## Problem

A long silicon wire has an equilateral triangular cross-section of height $h=$ 8 nm and is held at 300 K. Find the potential at its centre relative to its surface, and the largest surface field.

**Premises.** The wire is fully depleted, so mobile charge is left out. Ionised donors of density $N$ form a uniform charge density $qN$, with $q>0$. All three sides are at the potential $V=0$, and nothing varies along the wire. The permittivity is $\varepsilon_s=\varepsilon_r\varepsilon_0$, with the bulk static value $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute) assigned to the wire. The doping is assumed to be $N=$ 10¹⁹ cm$^{-3}$. For acceptors, $V$ changes sign and keeps its magnitude.

## Wrong attempt (no credit for the result)

**W1.** A concentric, parallel triangle of inradius $r$ has area $3\sqrt3\,r^2$ and perimeter $6\sqrt3\,r$. The wire surface is the case $r=h/3$.

**W2.** By symmetry the three sides carry equal flux, so the outward normal field is uniform along each side, on the surface and on every inner triangle. Gauss's law then gives

$$E(r)=\frac{qN}{\varepsilon_s}\,\frac{3\sqrt3\,r^2}{6\sqrt3\,r}=\frac{qNr}{2\varepsilon_s}.$$

**W3.** The surface field is therefore $qNh/(6\varepsilon_s)$. Integration along the perpendicular from the centre to a side gives

$$V_{\text{wrong}}=\int_0^{h/3}\frac{qNr}{2\varepsilon_s}\,dr=\frac{qNh^2}{36\,\varepsilon_s}.$$

## Symptom

Put the attempt back into Poisson's equation. Let $y$ be the distance from one side. In the third of the triangle between that side and the centre, $r=h/3-y$, and the attempt implies

$$V_w(y)=\frac{qN}{4\varepsilon_s}\left[\left(\frac h3\right)^2-\left(\frac h3-y\right)^2\right],\qquad \nabla^2V_w=-\frac{qN}{2\varepsilon_s}.$$

Poisson's equation requires $-qN/\varepsilon_s$. Half of the doping charge is missing from the interior of each third.

## Faulty line

The fault is in **W2**. Symmetry makes the three sides equivalent to one another, but it does not make the points along one side equivalent. Gauss's law therefore fixes the mean normal field on a side, and W2 uses this mean as the value at the midpoint.

## Mended derivation

**1. Distances.** Let $d_1,d_2,d_3$ be the distances from an interior point to the sides, and $a$ the side length. Joining the point to the corners splits the triangle into three parts, so $\tfrac12a(d_1+d_2+d_3)=\tfrac12ah$ and

$$d_1+d_2+d_3=h.$$

**2. Gradients.** Each $\nabla d_i=\mathbf n_i$ is a constant unit vector. Step 1 gives $\mathbf n_1+\mathbf n_2+\mathbf n_3=0$. Squaring $\mathbf n_1+\mathbf n_2=-\mathbf n_3$ gives $\mathbf n_1\cdot\mathbf n_2=-\tfrac12$, and likewise for the other pairs.

**3. Laplacian.** Since $\nabla^2d_i=0$,

$$\nabla^2(d_1d_2d_3)=2\left(d_3\,\mathbf n_1\cdot\mathbf n_2+d_1\,\mathbf n_2\cdot\mathbf n_3+d_2\,\mathbf n_3\cdot\mathbf n_1\right)=-h.$$

**4. Potential.** The function

$$\boxed{V=\frac{qN}{\varepsilon_s h}\,d_1d_2d_3}$$

satisfies $\nabla^2V=-qN/\varepsilon_s$ and vanishes on every side. The difference of two such solutions is harmonic and zero on the boundary, hence zero by the maximum principle. The solution is unique.

**5. Centre.** There $d_1=d_2=d_3=h/3$, so

$$\boxed{V_c=\frac{qNh^2}{27\,\varepsilon_s}}$$

This is the maximum of $V$, because the product of three non-negative numbers with a fixed sum is largest when they are equal.

**6. Surface field.** Let $x$ run along the side $y=0$ from its midpoint. With $d_1=y$ and $d_{2,3}=(h-y\mp\sqrt3\,x)/2$, the outward field on this side is

$$E_s(x)=\left.\frac{\partial V}{\partial y}\right|_{y=0}=\frac{qN}{4\varepsilon_s h}\left(h^2-3x^2\right).$$

It vanishes at the corners, $x=\pm h/\sqrt3$, and peaks at $qNh/(4\varepsilon_s)$ in the middle. Its mean is $qNh/(6\varepsilon_s)$, the value that W3 took for the whole side.

The surface field of the solution is compared with the uniform value of W3 along one side, from corner to corner, for $h=$ 8 nm, $\varepsilon_r=$ 11.7 and $N=$ 10¹⁹ cm$^{-3}$. The uniform value is too low around the middle of the side and too high towards the corners, where the true field falls to zero.

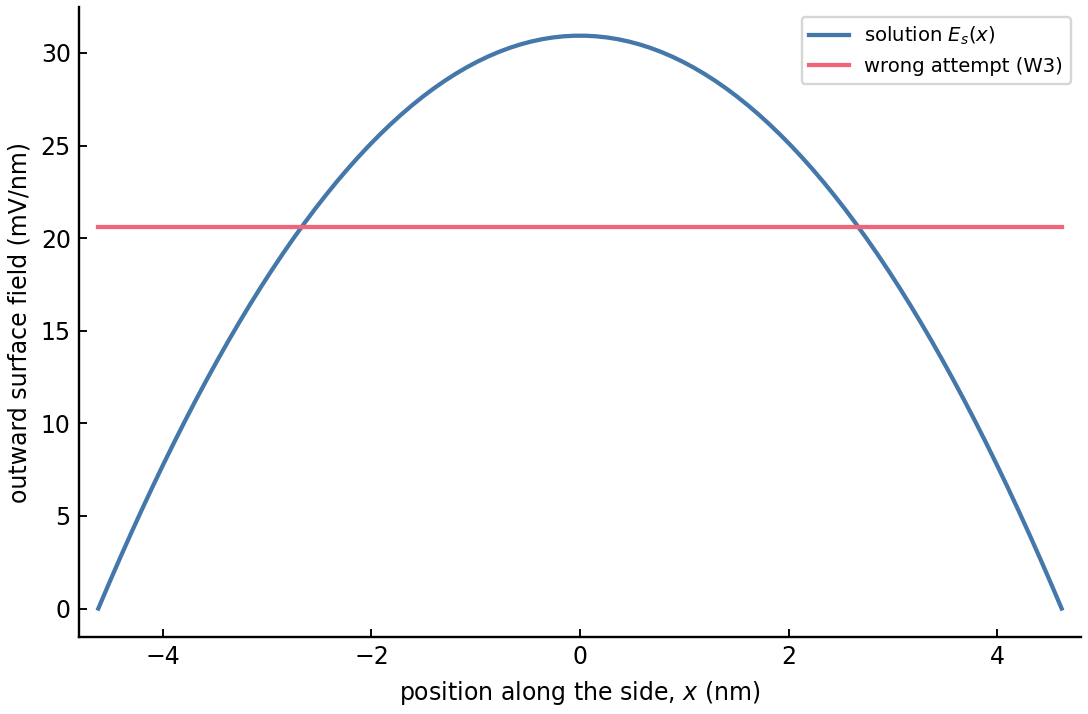

**7. Check on W2.** On the inner triangle of inradius $r$, the mean normal field of the solution is $qNr/(2\varepsilon_s)$, as Gauss's law demands. At the midpoint of its side the field is larger:

$$E_{\text{mid}}(r)=\frac{qNr}{2\varepsilon_s}\left(1+\frac{3r}{2h}\right),\qquad \int_0^{h/3}E_{\text{mid}}\,dr=\frac{qNh^2}{27\,\varepsilon_s}.$$

The second term in the bracket is what the wrong attempt lost.

## Size of the error

For the model wire with the assumed doping:

| Quantity | Wrong | Correct |
|---|---:|---:|
| Centre potential (mV) | 27.5 | 36.7 |
| Largest surface field (mV/nm) | 20.6 | 30.9 |

The centre potential is too low by 9.16 mV. The ratios of wrong to correct are

$$\frac{V_{\text{wrong}}}{V_c}=\frac{27}{36}=\frac34,\qquad \frac{qNh/(6\varepsilon_s)}{qNh/(4\varepsilon_s)}=\frac23.$$

The slip thus lowers the centre potential by one quarter and the largest surface field by one third. Both fractions are independent of $N$, $h$ and $\varepsilon_s$ under the stated premises.